\section*{Cyclotron-resonant scattering cross section}

\subsection*{Premises and conventions}

Units are SI. An electron of mass $m$ and charge $-e$ ($e>0$) moves in a uniform static field $\mathbf B=B\hat{\mathbf z}$, $B>0$. Define
\begin{equation}
\omega_c=\frac{eB}{m},\qquad b=\frac{\hbar\omega_c}{mc^2}=\frac{B}{B_c},\qquad B_c=\frac{m^2c^2}{e\hbar},
\end{equation}
\begin{equation}
r_e=\frac{e^2}{4\pi\varepsilon_0mc^2}=\frac{\alpha\hbar}{mc},\qquad \sigma_T=\frac{8\pi}{3}r_e^2 ,
\end{equation}
with $\alpha$ the fine-structure constant.

\begin{enumerate}
\item A single electron starts in the lowest Landau level, with spin antiparallel to $\mathbf B$ and $p_z=0$.
\item Photons propagate as in vacuum. The incident one has wave vector $\mathbf k=(\omega/c)(\sin\theta,0,\cos\theta)$ and unit polarisation vector $\boldsymbol\epsilon$. Primes mark the scattered photon.
\item $B$ is kept to all orders. The coupling to photons is taken in lowest order, except that the decay of the intermediate state is included in the Weisskopf--Wigner approximation.
\item Amplitudes and widths are nonrelativistic and in dipole approximation: $b\ll1$ and $k\ell\ll1$, where $\ell=\sqrt{\hbar/eB}$ and hence $(k\ell)^2=b\,\omega^2/\omega_c^2$. Factors $e^{\pm i\mathbf k\cdot\mathbf r}$ are set to 1. The coupling of the spin to the photon's magnetic field, which carries a factor $k$, is dropped.
\end{enumerate}
Premise 4 is lifted for the position of the resonance.

\subsection*{Landau levels and vertices}

Let $\boldsymbol\pi=\mathbf p+e\mathbf A_0$ with $\nabla\times\mathbf A_0=\mathbf B$. Then $[\pi_x,\pi_y]=-i\hbar eB$, so
\begin{equation}
a=\frac{\pi_x-i\pi_y}{\sqrt{2\hbar eB}},\qquad [a,a^\dagger]=1,\qquad
H_0=\frac{\boldsymbol\pi^2}{2m}=\hbar\omega_c\Bigl(a^\dagger a+\frac12\Bigr)+\frac{p_z^2}{2m}.
\label{eq:landau}
\end{equation}
Write $|n\rangle$ for the eigenstates of $a^\dagger a$. By premise 4 the spin, $p_z$ and the guiding centre, which labels the degenerate states of a level, stay fixed.

Introduce the basis $\mathbf e_\pm=(\hat{\mathbf x}\pm i\hat{\mathbf y})/\sqrt2$, $\mathbf e_0=\hat{\mathbf z}$, and the components $\epsilon_\lambda=\mathbf e_\lambda^*\cdot\boldsymbol\epsilon$, $\lambda=0,\pm1$. Inverting the definition of $a$ gives
\begin{equation}
\boldsymbol\epsilon\cdot\boldsymbol\pi=\sqrt{\hbar m\omega_c}\,\bigl(\epsilon_+a^\dagger+\epsilon_-a\bigr)+\epsilon_0p_z .
\label{eq:vertex}
\end{equation}
The last term vanishes by premise 1.

In Coulomb gauge and a volume $V$, with photon annihilation operators $d_{\mathbf k\epsilon}$, the quantised field and its coupling are
\begin{equation}
\mathbf A=\sum_{\mathbf k,\epsilon}\sqrt{\frac{\hbar}{2\varepsilon_0\omega V}}\,
\bigl(\boldsymbol\epsilon\,d_{\mathbf k\epsilon}\,e^{i\mathbf k\cdot\mathbf r}+\text{h.c.}\bigr),\qquad
H_1=\frac em\,\mathbf A\cdot\boldsymbol\pi+\frac{e^2}{2m}\mathbf A^2 .
\label{eq:coupling}
\end{equation}
Absorption thus carries the vertex $\boldsymbol\epsilon\cdot\boldsymbol\pi$, emission the vertex $\boldsymbol\epsilon'^*\cdot\boldsymbol\pi$. By \eqref{eq:vertex}, absorption raises $n$ through the circular component $\epsilon_+$.

The density of photon states per unit energy, solid angle and polarisation is
\begin{equation}
\rho(\omega)=\frac{V\omega^2}{(2\pi)^3\hbar c^3}.
\end{equation}
For a fixed vector $\mathbf w$, transversality and the angular average $\langle\hat k'_i\hat k'_j\rangle=\delta_{ij}/3$ give
\begin{equation}
\int d\Omega'\sum_{\epsilon'}|\boldsymbol\epsilon'^*\cdot\mathbf w|^2
=\int d\Omega'\,\bigl(|\mathbf w|^2-|\hat{\mathbf k}'\cdot\mathbf w|^2\bigr)=\frac{8\pi}{3}|\mathbf w|^2 .
\label{eq:polsum}
\end{equation}

\subsection*{Scattering amplitude}

At order $e^2$ three terms contribute: the $\mathbf A^2$ term in first order, and the $\mathbf A\cdot\boldsymbol\pi$ term in second order with absorption first or emission first. By \eqref{eq:vertex} the intermediate electron state is $|1\rangle$. The transition matrix element to a final state $|n\rangle$ is
\begin{equation}
T=\frac{e^2\hbar}{2\varepsilon_0Vm\sqrt{\omega\omega'}}\,M,
\end{equation}
\begin{equation}
M=\boldsymbol\epsilon'^*\cdot\boldsymbol\epsilon\,\delta_{n0}
+\frac{\langle n|\boldsymbol\epsilon'^*\cdot\boldsymbol\pi|1\rangle\langle1|\boldsymbol\epsilon\cdot\boldsymbol\pi|0\rangle}{m\hbar(\omega-\omega_c)}
-\frac{\langle n|\boldsymbol\epsilon\cdot\boldsymbol\pi|1\rangle\langle1|\boldsymbol\epsilon'^*\cdot\boldsymbol\pi|0\rangle}{m\hbar(\omega'+\omega_c)} .
\label{eq:kh}
\end{equation}
The second vertex leads from $|1\rangle$ to $n=0$ or $n=2$.

For $n=2$, energy conservation gives $\omega'=\omega-2\omega_c$, so the two denominators are equal. Both numerators equal $\sqrt2\,\hbar m\omega_c\,\epsilon_-'^*\epsilon_+$, and the terms cancel. The scattering is therefore elastic at this order: $n=0$, $\omega'=\omega$.

For $n=0$ the numerators are $\hbar m\omega_c\,\epsilon_+'^*\epsilon_+$ and $\hbar m\omega_c\,\epsilon_-'^*\epsilon_-$. With $\boldsymbol\epsilon'^*\cdot\boldsymbol\epsilon=\sum_\lambda\epsilon_\lambda'^*\epsilon_\lambda$,
\begin{equation}
\begin{split}
M&=\epsilon_+'^*\epsilon_+\Bigl(1+\frac{\omega_c}{\omega-\omega_c}\Bigr)
+\epsilon_-'^*\epsilon_-\Bigl(1-\frac{\omega_c}{\omega+\omega_c}\Bigr)+\epsilon_0'^*\epsilon_0\\
&=\sum_\lambda\epsilon_\lambda'^*\epsilon_\lambda\,\frac{\omega}{\omega-\lambda\omega_c}.
\end{split}
\label{eq:amp}
\end{equation}

\subsection*{Cross section away from the pole}

Divide the golden-rule rate by the incident flux $c/V$:
\begin{equation}
\frac{d\sigma}{d\Omega'}=\frac Vc\,\frac{2\pi}{\hbar}\,|T|^2\rho(\omega)=r_e^2|M|^2 .
\end{equation}
Equation \eqref{eq:amp} has the form $M=\boldsymbol\epsilon'^*\cdot\mathbf w$ with $w_\lambda=\epsilon_\lambda\omega/(\omega-\lambda\omega_c)$. Hence \eqref{eq:polsum} gives
\begin{equation}
\sigma=\sigma_T\sum_\lambda|\epsilon_\lambda|^2\frac{\omega^2}{(\omega-\lambda\omega_c)^2}.
\label{eq:sigpol}
\end{equation}

For $\boldsymbol\epsilon_\perp=\hat{\mathbf y}$, normal to the plane of $\mathbf k$ and $\mathbf B$, the weights are $|\epsilon_\pm|^2=1/2$ and $\epsilon_0=0$. For $\boldsymbol\epsilon_\parallel=(\cos\theta,0,-\sin\theta)$ they are $|\epsilon_\pm|^2=\frac12\cos^2\theta$ and $|\epsilon_0|^2=\sin^2\theta$. An unpolarised beam takes the mean of the two:
\begin{equation}
\overline{|\epsilon_\pm|^2}=\frac{1+\cos^2\theta}{4},\qquad \overline{|\epsilon_0|^2}=\frac{\sin^2\theta}{2}.
\label{eq:weights}
\end{equation}
Therefore
\begin{equation}
\bar\sigma=\frac{\sigma_T}{4}(1+\cos^2\theta)\left[\frac{\omega^2}{(\omega-\omega_c)^2}+\frac{\omega^2}{(\omega+\omega_c)^2}\right]+\frac{\sigma_T}{2}\sin^2\theta ,
\label{eq:sigunpol}
\end{equation}
and for an unpolarised photon along $\mathbf B$
\begin{equation}
\boxed{\;\bar\sigma(\theta=0)=\frac{\sigma_T}{2}\left[\frac{\omega^2}{(\omega-\omega_c)^2}+\frac{\omega^2}{(\omega+\omega_c)^2}\right].\;}
\label{eq:along}
\end{equation}
For $\omega\gg\omega_c$, \eqref{eq:sigunpol} tends to $\sigma_T$ at every angle. For $\omega\ll\omega_c$, \eqref{eq:along} falls as $\sigma_T\,\omega^2/\omega_c^2$.

The pole at $\omega_c$ separates two regimes in the figure, which shows \eqref{eq:sigunpol} against $\omega/\omega_c$ for $\theta=0$, $\pi/6$ and $\pi/2$. Far above it the curves merge at the Thomson value; far below it the cross section keeps falling for a photon along $\mathbf B$, but levels off at $\frac12\sigma_T\sin^2\theta$ for the other directions, where the polarisation has a component along the field. The height of the peak is not meaningful here, since \eqref{eq:sigunpol} diverges at $\omega_c$ until the width is included.

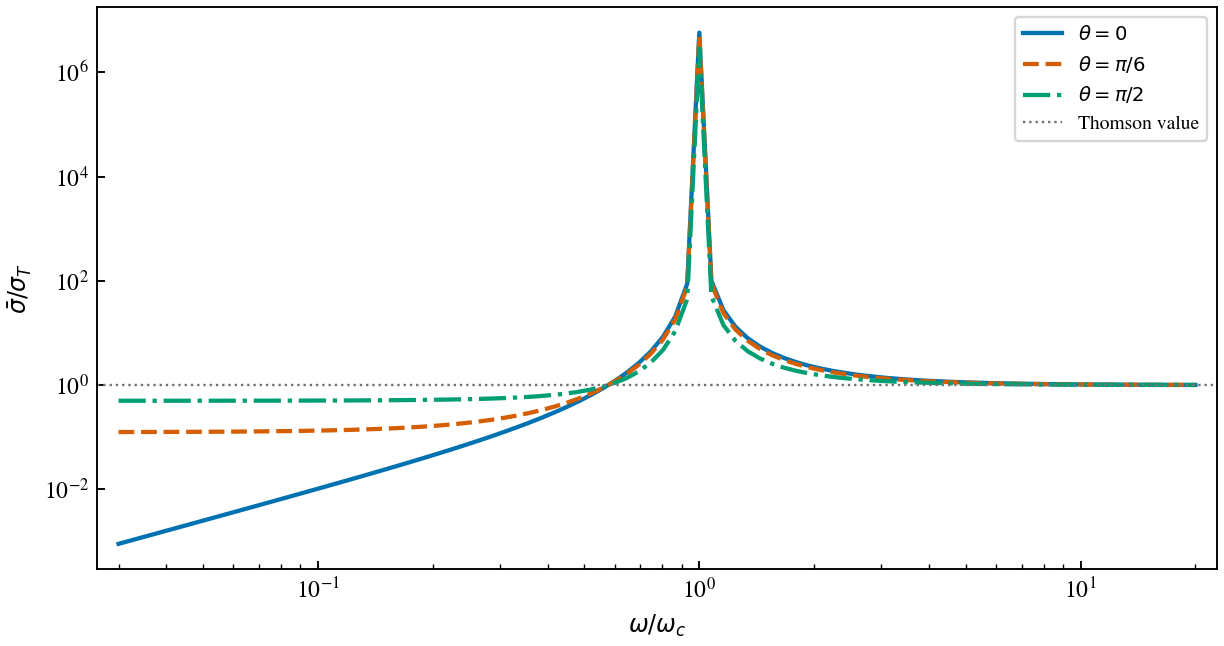

\subsection*{Width and strength of the resonance}

The pole at $\omega=\omega_c$ belongs to the state $|1\rangle$, which decays to $|0\rangle$ by emitting a photon. By \eqref{eq:vertex}, $|\langle0|\boldsymbol\epsilon'^*\cdot\boldsymbol\pi|1\rangle|^2=\hbar m\omega_c|\boldsymbol\epsilon'^*\cdot\mathbf e_+|^2$. The golden rule with \eqref{eq:coupling} and \eqref{eq:polsum} gives the rate
\begin{equation}
\Gamma=\frac{2\pi}{\hbar}\,\frac{e^2}{m^2}\,\frac{\hbar}{2\varepsilon_0\omega_cV}\,\hbar m\omega_c\,\frac{8\pi}{3}\,\rho(\omega_c)
=\frac{e^2\omega_c^2}{3\pi\varepsilon_0mc^3},
\end{equation}
that is,
\begin{equation}
\boxed{\;\Gamma=\frac{4r_e\omega_c^2}{3c}=\frac43\,\alpha b\,\omega_c .\;}
\label{eq:width}
\end{equation}
Since $b\ll1$, the line is narrow: $\Gamma\ll\omega_c$.

Repeated emission and reabsorption in the state $|1\rangle$ form a geometric series in its self-energy $\Sigma$. With $D=\hbar(\omega-\omega_c)$,
\begin{equation}
\frac1D+\frac{\Sigma}{D^2}+\frac{\Sigma^2}{D^3}+\dots=\frac{1}{D-\Sigma}.
\end{equation}
The Weisskopf--Wigner approximation takes $\Sigma$ at the pole, where $\operatorname{Im}\Sigma=-\hbar\Gamma/2$; real level shifts are absorbed in $\omega_c$. The initial state has no lower level to decay to and adds no width. For $|\omega-\omega_c|\ll\omega_c$ keep the pole term of \eqref{eq:amp} and apply \eqref{eq:polsum}:
\begin{equation}
M_{\rm res}=\frac{\epsilon_+'^*\epsilon_+\,\omega_c}{\omega-\omega_c+i\Gamma/2},\qquad
\sigma_{\rm res}=\frac{\sigma_T\,\omega_c^2\,|\epsilon_+|^2}{(\omega-\omega_c)^2+\Gamma^2/4}.
\label{eq:lorentz}
\end{equation}
So $\Gamma$ is the full width at half maximum in angular frequency. The peak value is $4\sigma_T\omega_c^2|\epsilon_+|^2/\Gamma^2=6\pi(c/\omega_c)^2|\epsilon_+|^2$, in which $r_e$ has cancelled.

Equation \eqref{eq:width} implies $\sigma_T\omega_c^2=2\pi r_ec\,\Gamma$, so
\begin{equation}
\sigma_{\rm res}=4\pi^2r_ec\,|\epsilon_+|^2L(\omega-\omega_c),\qquad
L(\Delta)=\frac{\Gamma/2\pi}{\Delta^2+\Gamma^2/4},\qquad \int_{-\infty}^{\infty}L\,d\Delta=1 .
\label{eq:profile}
\end{equation}
The forward amplitude is $f=-r_eM_{\rm res}$ at $\boldsymbol\epsilon'=\boldsymbol\epsilon$. Then $(4\pi c/\omega_c)\operatorname{Im}f$ equals \eqref{eq:profile}: with the width \eqref{eq:width} the resonance obeys the optical theorem.

In an integral over a spectrum that varies little across $\Gamma$, $L$ acts as a delta function. With \eqref{eq:weights}, for unpolarised photons,
\begin{equation}
\boxed{\;\bar\sigma_{\rm res}=\pi^2r_ec\,(1+\cos^2\theta)\,\delta(\omega-\omega_c).\;}
\label{eq:delta}
\end{equation}

\subsection*{Position with recoil}

Now lift premise 4 and use the Dirac Hamiltonian $H_D=c\,\boldsymbol\alpha_D\cdot\boldsymbol\pi+\beta_Dmc^2$. The anticommutation of the Dirac matrices and $[\pi_x,\pi_y]=-i\hbar eB$ give
\begin{equation}
H_D^2=m^2c^4+c^2p_z^2+c^2\hbar eB\,(2a^\dagger a+1+s),
\end{equation}
where $s=\pm1$ is twice the spin component along $\mathbf B$ in units of $\hbar$. The bracket has eigenvalues $2n$, $n=0,1,2,\dots$; for $s=-1$ this $n$ is the index used above. Since $c^2\hbar eB=b\,m^2c^4$, the positive energies are
\begin{equation}
E_n(p_z)=\sqrt{m^2c^4(1+2nb)+c^2p_z^2}.
\end{equation}

Translation invariance along $z$ gives the intermediate electron the momentum $p_z=(\hbar\omega/c)\cos\theta$. The transverse photon momentum displaces the guiding centre, on which $E_n$ does not depend. Resonance occurs where the energy denominator
\begin{equation}
D_n=mc^2+\hbar\omega-E_n\bigl((\hbar\omega/c)\cos\theta\bigr)
\end{equation}
vanishes. With $x=\hbar\omega/mc^2$ this condition reads
\begin{equation}
(1+x)^2=1+2nb+x^2\cos^2\theta
\quad\Longleftrightarrow\quad
x^2\sin^2\theta+2x-2nb=0 .
\label{eq:quadratic}
\end{equation}
For $n\ge1$ the positive root $x_n=\hbar\omega_n/mc^2$ gives
\begin{equation}
\boxed{\;\hbar\omega_n=mc^2\,\frac{\sqrt{1+2nb\sin^2\theta}-1}{\sin^2\theta}
=\frac{2n\hbar\omega_c}{1+\sqrt{1+2nb\sin^2\theta}} .\;}
\label{eq:recoil}
\end{equation}
This holds for any $b$ under premises 1--3. The second form shows that $\omega_1=\omega_c$ along $\mathbf B$. For $\sin\theta\ne0$ it shows that $\omega_n/n$ is below $\omega_c$ and decreases with $n$.

Expanding for $nb\ll1$ and using \eqref{eq:width},
\begin{equation}
\omega_n=n\omega_c\Bigl[1-\tfrac12nb\sin^2\theta+O(n^2b^2)\Bigr],\qquad
\frac{\omega_c-\omega_1}{\Gamma}\;\xrightarrow{\,b\to0\,}\;\frac{3\sin^2\theta}{8\alpha}.
\end{equation}
Shift and width are both of order $b\,\omega_c$. The shift therefore exceeds the width for $\sin^2\theta>8\alpha/3$ even as $b\to0$, and it has to be kept in the detuning.

Near the fundamental, $D_1=\hbar(\omega-\omega_1)J$ with
\begin{equation}
J=1-\frac{x_1\cos^2\theta}{1+x_1}=1+O(b).
\end{equation}
At leading order in $b$ the vertices and $\Gamma$ keep their dipole values and $J=1$. Replacing $D$ by $D_1$ in the pole term then gives, for $b\ll1$ and $|\omega-\omega_1|\ll\omega_c$,
\begin{equation}
\bar\sigma_{\rm res}=\pi^2r_ec\,(1+\cos^2\theta)\,\frac{\Gamma/2\pi}{(\omega-\omega_1)^2+\Gamma^2/4}.
\label{eq:final}
\end{equation}

\subsection*{Illustration: accreting pulsar with a 37 keV line}

Take a line received at $E_{\rm obs}=37$ keV to be the $n=1$ resonance of electrons that obey premise 1. Model the scattering region by a uniform field, an assumed gravitational redshift $z_g=0.3$ and an assumed local photon direction $\cos\theta=0.5$. The results below belong to this model.

The local resonance energy is $\hbar\omega_1=(1+z_g)E_{\rm obs}=48.1$ keV, so $x_1=0.0941$. Solving \eqref{eq:quadratic} for $b$,
\begin{equation}
b=x_1\Bigl(1+\tfrac12x_1\sin^2\theta\Bigr)=0.0975.
\end{equation}
With $B_c=4.41 \times 10^{9}$ T the field is $B=4.30 \times 10^{8}$ T, and $\hbar\omega_c=49.8$ keV. Omitting recoil, that is, setting $b=x_1$, would lower the inferred field by $3.4$\,\%. By \eqref{eq:recoil} the $n=2$ resonance is received at $71.7$ keV, below $2E_{\rm obs}$.

The leading-order width \eqref{eq:width} is $\hbar\Gamma=47$ eV in the local frame. The recoil shift $\hbar(\omega_c-\omega_1)=1.7$ keV amounts to $36$ widths. At the same order, \eqref{eq:final} gives the local line strength
\begin{equation}
\int\bar\sigma_{\rm res}\,d(\hbar\omega)=\pi^2r_e\hbar c\,(1+\cos^2\theta)=6.9 \times 10^{-20}\ \mathrm{keV\,cm^2}
\end{equation}
and the peak cross section
\begin{equation}
\bar\sigma_{\rm res}(\omega_1)=\frac{3\pi}{2}\,\frac{c^2}{\omega_c^2}\,(1+\cos^2\theta)=9.2 \times 10^{-19}\ \mathrm{cm^2}=1.4 \times 10^{6}\,\sigma_T .
\end{equation}